## How hot ozone responds to pressure, oxygen and temperature

**Question.** Ozone containing a small mole fraction $x$ of O$_2$ is held at 300 °C and 100 Pa. How do the steady density of O atoms and the rate of ozone decay respond when one condition is changed at a time:

1. the pressure is doubled;
2. $x$ is raised to 0.5 at the same pressure;
3. the temperature is raised by 20 K at the same pressure?

**Model.** The gas is ideal and uniform, and its composition changes only by

$$\mathrm{O_3+M}\;\underset{k_b}{\overset{k_f}{\rightleftharpoons}}\;\mathrm{O_2+O+M},\qquad \mathrm{O+O_3}\xrightarrow{k_2}2\,\mathrm{O_2}.$$

O$_2$ and O$_3$ act equally as collision partner M. The O atoms are left out of the total, so $[\mathrm M]=[\mathrm{O_3}]+[\mathrm{O_2}]=p/k_BT$. Setting production of O equal to its loss gives

$$[\mathrm O]=\frac{k_f[\mathrm{O_3}][\mathrm M]}{k_b[\mathrm{O_2}][\mathrm M]+k_2[\mathrm{O_3}]}.$$

Let $R=-d[\mathrm{O_3}]/dt$ at constant volume. Then $R=k_f[\mathrm{O_3}][\mathrm M]-k_b[\mathrm O][\mathrm{O_2}][\mathrm M]+k_2[\mathrm O][\mathrm{O_3}]$. By the steady balance, the first two terms together equal the third, so $R=2k_2[\mathrm O][\mathrm{O_3}]$. With $r=k_b[\mathrm{O_2}][\mathrm M]/(k_2[\mathrm{O_3}])$, the ratio of recombination to attack on ozone,

$$[\mathrm O]=\frac{k_f}{k_2}\,\frac{[\mathrm M]}{1+r},\qquad R=\frac{2k_f[\mathrm{O_3}][\mathrm M]}{1+r}.$$

The assumed parameters at the starting temperature are $x=$ 0.01, $k_f=$ 2 × 10⁻¹⁸ cm³ s⁻¹, $k_2=$ 2 × 10⁻¹³ cm³ s⁻¹ and $k_b=$ 10⁻³⁴ cm⁶ s⁻¹. The assumed Arrhenius energies are $E_f=$ 1.0 eV and $E_2=$ 0.2 eV, with constant prefactors; $k_b$ is assumed independent of temperature. All numbers below belong to this model.

They give $r=$ 6.38 × 10⁻⁸, so nearly every O atom released destroys a second ozone molecule. The O density relaxes in 0.400 ms, while $[\mathrm{O_3}]/R$ is 19.8 s, so O can follow the slowly changing ozone density.

**Reasoning.** For $r\ll1$, $[\mathrm O]\propto k_f[\mathrm M]/k_2$ and $R\propto k_f[\mathrm{O_3}][\mathrm M]$.

1. Doubling $p$ doubles both $[\mathrm M]$ and $[\mathrm{O_3}]$. Hence $[\mathrm O]$ nearly doubles and $R$ nearly quadruples.
2. Ozone is both source and sink of O, so its density cancels from $[\mathrm O]$. Added O$_2$ lowers $[\mathrm O]$ only through $r$, whereas $R$ falls nearly in proportion to $[\mathrm{O_3}]$.
3. Heating raises $k_f/k_2$ but thins the gas as $1/T$. Since $E_f-E_2>k_BT$ and $E_f>2k_BT$ throughout the interval, both quantities rise. $R$ does not feel $E_2$ at this order, because $k_2$ cancels.

**Calculation.** At the start, $[\mathrm O]=$ 1.26 × 10¹¹ cm⁻³ and $R=$ 6.32 × 10¹⁴ cm⁻³ s⁻¹. For the first change $r$ doubles, and the full factors are

$$\frac{[\mathrm O]'}{[\mathrm O]}=\frac{2(1+r)}{1+2r},\qquad \frac{R'}{R}=\frac{4(1+r)}{1+2r}.$$

For the other two, the new densities and rate constants enter the full formulas.

| Change | Factor in $[\mathrm O]$ | Factor in $R$ |
|---|---|---|
| Pressure doubled | 2.00 | 4.00 |
| $x$ raised to 0.5 | 1.00 | 0.505 |
| Temperature raised by 20 K | 1.67 | 1.85 |

In the second row, $[\mathrm O]$ falls by a fraction of 6.25 × 10⁻⁶. Raising $x$ from 0.01 to 0.5 at fixed pressure therefore slows ozone decay in this model while leaving the O density almost unchanged, because $r$ stays far below 1.

The plot below shows $[\mathrm O]$ and $R$ against the mole fraction of O$_2$ at 300 °C and 100 Pa, each divided by its value at $x=$ 0.01. The O density stays level across the whole range, while the decay rate falls along a nearly straight line as O$_2$ takes the place of ozone.

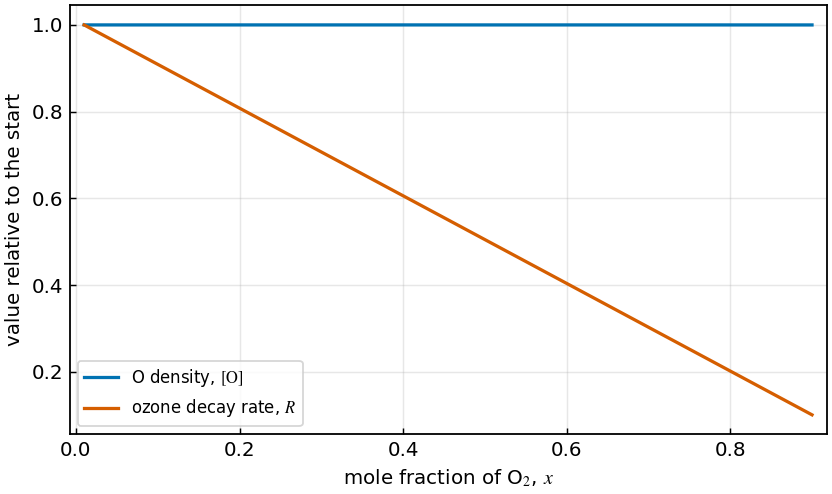

